You can get a mean time out of this plot without timing anything, and then use it to decide which curve is which. The plot describes a model adatom that hops at random along a line, with the same rate $k$ to each neighbour, until it reaches site 0 or site $N$. Meanwhile, atoms are deposited at random with a constant rate $s$. The curves, calculated from the exact solution of this hopping model, give the chance that the adatom gets out before the first deposition.

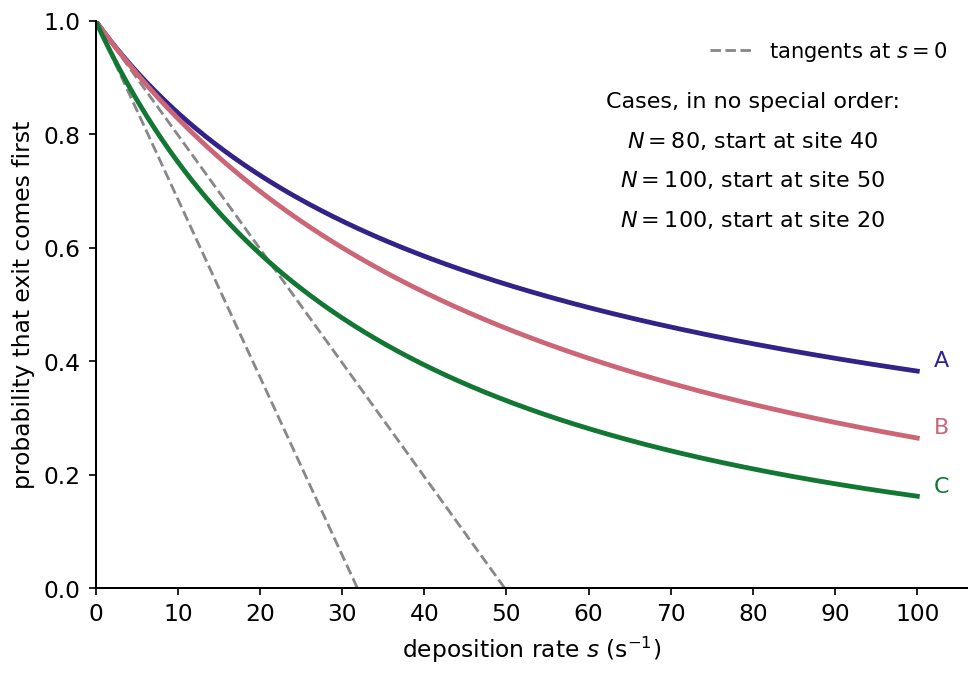

**From counting to time.** If the exit takes a time $\tau$, no deposition has happened by then with probability $e^{-s\tau}$. The plotted probability is therefore the average

$$\phi(s)=\langle e^{-s\tau}\rangle\approx 1-s\langle\tau\rangle\quad\text{for small } s.$$

So a tangent at $s=0$ reaches the horizontal axis at $s=1/\langle\tau\rangle$. The shallower one lands at about 50 s⁻¹, which means a mean exit time of about 20 ms.

**From time to hop rate.** Starting at site $n$, the adatom needs $n(N-n)$ hops on average, and each takes a mean time $1/(2k)$. Work out the hop numbers for the three cases in the list: 1600, 2500 and 1600. Two cases must share a tangent, and A and B do. Hence

$$k\approx\frac{1600}{2\times 0.020\ \text{s}}=4\times10^4\ \text{s}^{-1}.$$

C must be the central start with $N=100$. Check it yourself: read where the steeper tangent lands, multiply by $2500/2$, and you should recover the same $k$ within reading error.

**Telling A from B.** Their means are equal, so the slope at zero can't help. Use the next term:

$$\ln\phi\approx -s\langle\tau\rangle+\tfrac12 s^2\,\mathrm{Var}\,\tau.$$

With equal means, the curve that bends upwards more strongly has the wider spread of exit times. A start at site 20 of 100 gives just that: many quick exits through the near end, balanced by some long wanderings towards the far one. A is therefore the off-centre start, and B is the central start with $N=80$.

The right edge confirms it. For a central start $\phi\approx1/\cosh\!\big(\tfrac N2\sqrt{s/k}\big)$ when $s\ll k$. With $N=80$ and $s=100$ s⁻¹ this is $1/\cosh 2\approx0.27$; see which curve ends there.

**If you do this with simulated counts,** don't take one point and treat it as the tangent. On curve A at $s=10$ s⁻¹, about 16% of the runs are interrupted by a deposition. Dividing 0.16 by 10 s⁻¹ gives 16 ms, a fifth too short, because long exits are cut off and can't contribute their full length. Go to smaller $s$ and extrapolate to zero; the price is that interruptions become rare, so you need more runs.